# Sweep period that maximises the hysteresis of linear traps

Traps that exchange charge with a transistor channel lag behind the gate voltage, so the threshold voltage differs between the rising and falling halves of a sweep. We derive this difference for traps with one relaxation time under a steady triangular sweep, find the period at which it is largest, and evaluate it for a model of a MoS₂ transistor on hBN.

## Premises and conventions

1. **Device.** The transistor has a laterally uniform n-type channel and a gate dielectric with constant capacitance per area $C_{ox}$. The gate voltage $V$ is measured from the centre of the sweep.
2. **Trapped charge.** The traps form a sheet at the interface between channel and dielectric. $Q(t)$ is the trapped electron charge per area in excess of its equilibrium value at $V=0$. It counts as positive when more electrons are trapped, so the excess electric charge of the sheet is $-Q$.
3. **Linear equilibrium.** At a fixed gate voltage, $Q$ settles to $BV$. The constant $B>0$ is the equilibrium charge per gate volt and area, and it holds over the whole sweep.
4. **One relaxation time.** At a fixed gate voltage, $Q$ approaches $BV$ at a rate proportional to its distance from that value. The time constant $\tau$ is the same for filling and emptying and does not depend on $V$.
5. **Fast channel.** The mobile charge follows the gate and the traps without delay. The trapped charge acts on the drain current only electrostatically, through the charge and potential of the channel; the mobility does not depend on $Q$. At fixed drain bias and fixed $Q$, the drain current rises strictly with $V$.
6. **Steady triangular sweep.** $V$ runs linearly from $-A$ to $A$ and back, without pauses, with full period $T$. The sweep has been repeated until the response is periodic.

Premises 3 and 4 give the equation of motion

$$\tau\frac{dQ}{dt}+Q=BV(t). \tag{1}$$

The gate voltage travels a distance $A$ in a quarter period. We define the sweep rate $r$, the scaled period $u$ and the trap strength $\beta$ by

$$r=\frac{A}{T/4},\qquad u=\frac{T}{4\tau},\qquad \beta=\frac{B}{C_{ox}}. \tag{2}$$

Thus $u$ is the time from the centre of the sweep to a turning point in units of $\tau$, and $r\tau=A/u$.

## Step 1: From trapped charge to threshold voltage

Hold the charge and potential of the channel fixed, and add the charge $-Q$ to the trap sheet. By Gauss's law the gate must acquire the extra charge $+Q$, which raises the voltage across the dielectric by $Q/C_{ox}$. The same channel state therefore needs a gate voltage higher by that amount:

$$V_T=V_{T0}+\frac{Q}{C_{ox}}. \tag{3}$$

Here $V_{T0}$ is the threshold voltage at $Q=0$. The charge and potential of the channel are thus functions of $V-Q/C_{ox}$, and by premise 5 so is the drain current at fixed drain bias.

We define the **midpoint hysteresis** as the threshold voltage at the instant the falling sweep passes $V=0$, minus that at the instant the rising sweep passes $V=0$:

$$\Delta V_H=\frac{Q_\downarrow(0)-Q_\uparrow(0)}{C_{ox}}. \tag{4}$$

$Q_\uparrow(V)$ and $Q_\downarrow(V)$ denote the trapped charge on the rising and falling branches.

Equation (1) also covers traps that feel their own screening. Suppose that they relax with a time $\tau_0$ towards $B_0(V-Q/C_{ox})$. Collecting the terms in $Q$ and dividing by $1+B_0/C_{ox}$ returns Eq. (1) with

$$B=\frac{B_0}{1+B_0/C_{ox}},\qquad \tau=\frac{\tau_0}{1+B_0/C_{ox}}.$$

The constants $B$ and $\tau$, defined at fixed gate voltage, already include this linear feedback.

## Step 2: The condition for a steady cycle

The difference $\delta$ between two solutions of Eq. (1) obeys $\tau\,d\delta/dt=-\delta$, so it shrinks by the factor $e^{-T/\tau}$ in each period. There is therefore at most one periodic solution, and if it exists, every initial state approaches it.

To construct it, let $t=0$ be the lower turning point. The sweep satisfies $V(t+T/2)=-V(t)$. Suppose we have a solution on the rising half, $0\le t\le T/2$, with

$$Q(T/2)=-Q(0). \tag{5}$$

Continue it by the rule $Q(t+T/2)=-Q(t)$. The continuation solves Eq. (1), because that equation is linear and both $Q$ and $V$ change sign. It is continuous by Eq. (5), and it has period $T$. It is thus the steady cycle, and its branches are related by

$$Q_\downarrow(V)=-Q_\uparrow(-V). \tag{6}$$

## Step 3: Solving the rising half

On the rising half, $V=-A+rt$. Substitution shows that $B(V-r\tau)$ is a particular solution of Eq. (1). Adding the homogeneous solution with a constant $K$ gives

$$Q(t)=B(-A+rt-r\tau)+Ke^{-t/\tau}.$$

At $t=T/2$ we have $V=A$ and $t/\tau=2u$. Condition (5) becomes

$$B(A-r\tau)+Ke^{-2u}=B(A+r\tau)-K,$$

and hence

$$K=\frac{2Br\tau}{1+e^{-2u}}.$$

Now replace time by voltage through $t/\tau=u+uV/A$. With $r\tau=A/u$ and $2e^{-u}/(1+e^{-2u})=\operatorname{sech}u$, the rising branch is

$$Q_\uparrow(V)=B\left[V-\frac{A}{u}\left(1-e^{-uV/A}\operatorname{sech}u\right)\right]. \tag{7}$$

Equation (6) then gives the falling branch:

$$Q_\downarrow(V)=B\left[V+\frac{A}{u}\left(1-e^{uV/A}\operatorname{sech}u\right)\right]. \tag{8}$$

## Step 4: The midpoint hysteresis

Subtracting Eq. (7) from Eq. (8) gives the opening of the loop at any gate voltage:

$$Q_\downarrow(V)-Q_\uparrow(V)=\frac{2AB}{u}\left[1-\frac{\cosh(uV/A)}{\cosh u}\right].$$

The opening vanishes at $V=\pm A$, is positive between these points and is largest at $V=0$. The falling branch therefore has the higher threshold and the lower current, so the loop of drain current against gate voltage runs clockwise. Setting $V=0$ and using Eq. (4), we obtain

$$\Delta V_H=2A\,\frac{B}{C_{ox}}\,f(u),\qquad f(u)=\frac{1-\operatorname{sech}u}{u}. \tag{9}$$

The hysteresis tends to zero at both ends of the range of periods.

- **Fast sweep, $u\to0$.** Since $1-\operatorname{sech}u\simeq u^2/2$, we find $\Delta V_H\simeq A\beta T/(4\tau)$. The traps have little time to change their charge, and the hysteresis grows in proportion to $T$.
- **Slow sweep, $u\to\infty$.** Since $\operatorname{sech}u\to0$, we find $\Delta V_H\simeq 2\beta A/u=2\beta r\tau$. At the midpoint the traps follow the gate with a delay $\tau$, which amounts to a voltage lag $r\tau$ on each branch.

## Step 5: The period of maximum hysteresis

At fixed $A$, $B$, $C_{ox}$ and $\tau$, maximising $\Delta V_H$ over $T$ means maximising $f$ over $u>0$. Its derivative is

$$f'(u)=\frac{u\sinh u-\cosh u\,(\cosh u-1)}{u^2\cosh^2u}.$$

The identity $\cosh u-1=\sinh u\,\tanh(u/2)$ turns this into

$$f'(u)=-\frac{\sinh u}{u^2\cosh^2u}\,g(u),\qquad g(u)=\cosh u\,\tanh\frac{u}{2}-u.$$

The sign of $f'$ is opposite to that of $g$. Using $(\cosh u+1)\tanh(u/2)=\sinh u$, write $g=\sinh u-\tanh(u/2)-u$. Then $g(0)=0$, $g'(0)=-1/2$, and

$$g''(u)=\sinh u+\frac12\operatorname{sech}^2\frac{u}{2}\,\tanh\frac{u}{2}>0\qquad(u>0).$$

So $g$ starts at zero, first becomes negative, is strictly convex and grows without bound. It has a single positive zero $u_*$. The function $f$ rises below $u_*$ and falls above it, which makes $u_*$ the global maximum. It satisfies

$$u_*=\cosh u_*\,\tanh\frac{u_*}{2}. \tag{10}$$

The numerical solution is $u_*$ = 1.506, where $f(u_*)$ = 0.3833. The period of maximum hysteresis and the height of the peak are

$$T_*=4u_*\tau=6.02\,\tau, \tag{11}$$

$$\Delta V_{H,\max}=2f(u_*)\,\frac{AB}{C_{ox}}=0.767\,\frac{AB}{C_{ox}}. \tag{12}$$

These results hold under premises 1 to 6. The position of the peak is independent of $A$ and $B$, and its height is independent of $\tau$. A scan of the period at fixed amplitude therefore separates the two trap parameters: Eq. (11) gives $\tau$ from the position, and Eq. (12) gives $B/C_{ox}$ from the height.

The equation $f(u)=f(u_*)/2$ has one root on each side of the peak. The hysteresis exceeds half its maximum for periods between 1.64$\,\tau$ and 20.6$\,\tau$, which differ by a factor of 12.6.

## Step 6: Reading the loop at constant current

Equation (9) compares the two branches at the same gate voltage. The horizontal width $W$ of the transfer curve compares them at the same current. Choose the current that flows at $V=0$ with $Q=0$. By Step 1, a branch passes this current when $V=Q/C_{ox}$.

By Eq. (6), if the rising branch crosses at $V=-W/2$, the falling branch crosses at $V=W/2$. Inserting $V=-W/2$ into Eq. (7) gives

$$(1-\beta)\,W=\frac{2A\beta}{u}\left(1-e^{uW/(2A)}\operatorname{sech}u\right). \tag{13}$$

For $0<\beta<1$, the left side rises from zero as $W$ increases, while the right side falls from a positive value and is negative at $W=2A$, where it equals $-(2A\beta/u)\tanh u$. There is thus one root, and it lies between $0$ and $2A$.

For small $\beta$ the root is of order $\beta$. Expanding the exponential gives $(1-\beta)W=\Delta V_H-\beta W\operatorname{sech}u+O(\beta^3)$, and therefore

$$W=\Delta V_H\left[1+\beta\,(1-\operatorname{sech}u)+O(\beta^2)\right]. \tag{14}$$

The constant-current width equals the midpoint hysteresis to first order in $\beta$, and Eq. (14) gives the leading correction.

## Numerical illustration: a model MoS₂ channel on hBN

Consider a model of a MoS₂ channel gated through its hBN support and swept with amplitude $A$ = 5 V. The traps have an assumed relaxation time $\tau$ = 1 ms and an assumed response $B/q$ = 5 × 10¹⁰ cm⁻² V⁻¹, where $q$ is the elementary charge. The dielectric has an assumed thickness $d$ = 20 nm and an assumed relative permittivity $\varepsilon_r$ = 3.5. The results below belong to this model and are not measured properties of either material.

With $\varepsilon_0$ the vacuum permittivity, $C_{ox}=\varepsilon_r\varepsilon_0/d$ = 155 nF/cm². The trap response is $B$ = 8.01 nF/cm², so $\beta$ = 0.0517.

Equation (11) places the peak at $T_*$ = 6.02 ms. This corresponds to a repetition frequency of 166 Hz and a sweep rate of 3.32 V/ms. At this period a start-up transient shrinks to 0.24 % of its size in each cycle. Equation (9) gives the following values across the peak.

| Period $T$ (ms) | $u=T/(4\tau)$ | $\Delta V_H$ (mV) |
|---|---|---|
| 0.1 | 0.0250 | 6.46 |
| 1 | 0.250 | 63.0 |
| 6.02 (peak) | 1.51 | 198 |
| 20 | 5 | 102 |
| 100 | 25 | 20.7 |
| 1000 | 250 | 2.07 |

At the peak, the hysteresis of 198 mV corresponds to a difference of 1.92 × 10¹¹ trapped electrons per cm² between the two midpoint crossings. At the same period, Eq. (13) gives a constant-current width of 204 mV, which is 3.0 % larger than $\Delta V_H$. A sweep with a period of 1 s lies far on the slow side, where the same traps produce 1.0 % of their peak hysteresis.

The hysteresis passes through a single peak whose position is set by $\tau$ and whose height is set by $B$, as the plot of Eq. (9) against the period shows for fixed $A$ = 5 V and $C_{ox}$ = 155 nF/cm². The model traps, with $\tau$ = 1 ms and $B/q$ = 5 × 10¹⁰ cm⁻² V⁻¹, reach 198 mV at $T_*$ = 6.02 ms. A relaxation time ten times longer moves the peak to 60.2 ms at the same height, while halving $B$ lowers it to 99.1 mV at the same period.

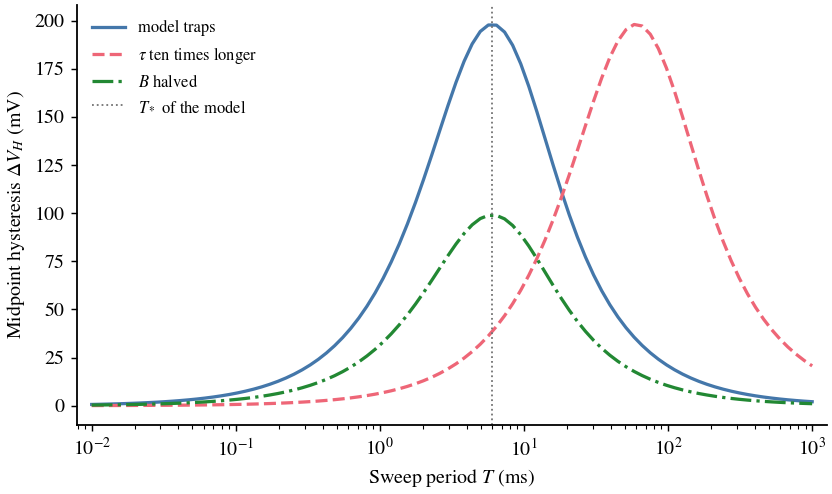

